# Hole gas without acceptors: inferring the interface charge and surface barrier

**Model.** Ga-polar GaN of thickness $t$ lies on thick, relaxed AlN. Let $z$ point along the $c$ axis, from the interface ($z=0$) to the surface ($z=t$). The premises are:

- The AlN is field-free and holds no free charge.
- The GaN contains no dopants or other space charge. All films have the same strain, so the polarisation charge $-\sigma$ per area at the interface ($\sigma>0$) is independent of $t$.
- The Fermi level $E_F$ is constant through the GaN and lies $q\phi_b$ below the conduction band at the surface, with $\phi_b$ independent of $t$ and $q>0$ the elementary charge.
- Holes form a sheet of density $p$ at $z=0$. Their confinement and filling energies are neglected, so $E_v(0)=E_F$ when they are present.

Gauss's law gives the field component $F_z=-(\sigma-qp)/\varepsilon$ in the GaN. Since $dE_v/dz=qF_z$,

$$E_v(0)-E_v(t)=\frac{q(\sigma-qp)t}{\varepsilon}.$$

At the surface $E_v(t)=E_F+q\phi_b-E_g$. Setting $E_v(0)=E_F$ yields

$$qp=\sigma-\frac{\varepsilon V}{t},\qquad V=\frac{E_g}{q}-\phi_b .$$

For $V>0$, holes therefore appear above $t_h=\varepsilon V/\sigma$.

## Problem

These data were made for the exercise. Each density has an independent standard uncertainty $s=$ 3 × 10¹¹ cm$^{-2}$; thicknesses are treated as exact.

| $t$ (nm) | $p$ (cm$^{-2}$) |
|---|---|
| 4 | 2.20 × 10¹³ |
| 5 | 2.80 × 10¹³ |
| 6 | 3.26 × 10¹³ |
| 8 | 3.78 × 10¹³ |

The model assigns the strained film the compiled bulk values $E_g=$ 3.44 eV (Wing 2021) and $\varepsilon/\varepsilon_0=$ 10.4 (Ioffe Institute). Find $\sigma$, $\phi_b$ and $t_h$, with their uncertainties.

## Solution

With $x=1/t$, the model is the straight line $p=a-bx$, where $a=\sigma/q$ and $b=\varepsilon V/q$. For $n=4$ points, define $S=\sum_i(x_i-\bar x)^2$. Least squares gives

$$b=-\frac{\sum_i(x_i-\bar x)p_i}{S},\qquad a=\bar p+b\bar x .$$

Hence $a=$ 5.37 × 10¹³ cm$^{-2}$ and

- $\sigma=qa=$ 0.0860 C/m$^2$,
- $V=qb/\varepsilon=$ 2.21 V, so $\phi_b=$ 1.23 V,
- $t_h=b/a=$ 2.37 nm.

At 6 nm the fitted density is 3.25 × 10¹³ cm$^{-2}$. All four residuals are smaller in magnitude than $s$.

The four given densities are compared with the fitted $p=a-b/t$ as a function of thickness, with $a$ and $b$ held at their least-squares values and $p=0$ below the threshold. The curve leaves zero at $t_h=$ 2.37 nm and then flattens towards $a$, which still lies well above the density at 8 nm.

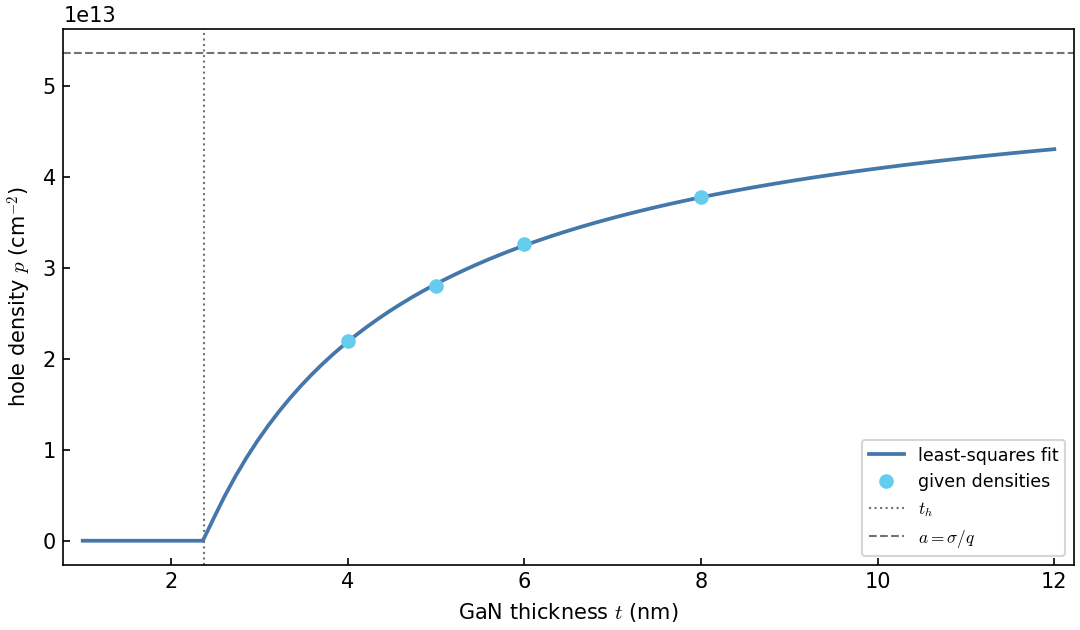

## How errors carry through

The errors of $\bar p$ and $b$ are uncorrelated because $\sum_i(x_i-\bar x)=0$. Therefore

$$\operatorname{var}b=\frac{s^2}{S},\quad \operatorname{var}a=s^2\left(\frac1n+\frac{\bar x^2}{S}\right),\quad \operatorname{cov}(a,b)=\frac{s^2\bar x}{S}.$$

The density errors give standard uncertainties of 0.0010 C/m$^2$ for $\sigma$ and $(q/\varepsilon)s/\sqrt S=$ 0.06 V for $\phi_b$.

For the threshold, to first order, $\delta t_h=(\delta b-t_h\,\delta a)/a$. Inserting $\delta a=\delta\bar p+\bar x\,\delta b$ gives

$$\operatorname{var}t_h=\frac{s^2}{a^2}\left[\frac{t_h^2}{n}+\frac{(1-t_h\bar x)^2}{S}\right],$$

so its standard uncertainty is 0.035 nm. Dropping the covariance would give the larger value 0.067 nm.

Errors in the assigned bulk values enter separately:

$$\delta\phi_b=\frac{\delta E_g}{q}-\frac{q}{\varepsilon}\delta b+V\frac{\delta\varepsilon}{\varepsilon}.$$

They shift $\phi_b$ but leave $\sigma=qa$ and $t_h=b/a$ unchanged, since the fit determines $a$ and $b$ without $E_g$ or $\varepsilon$.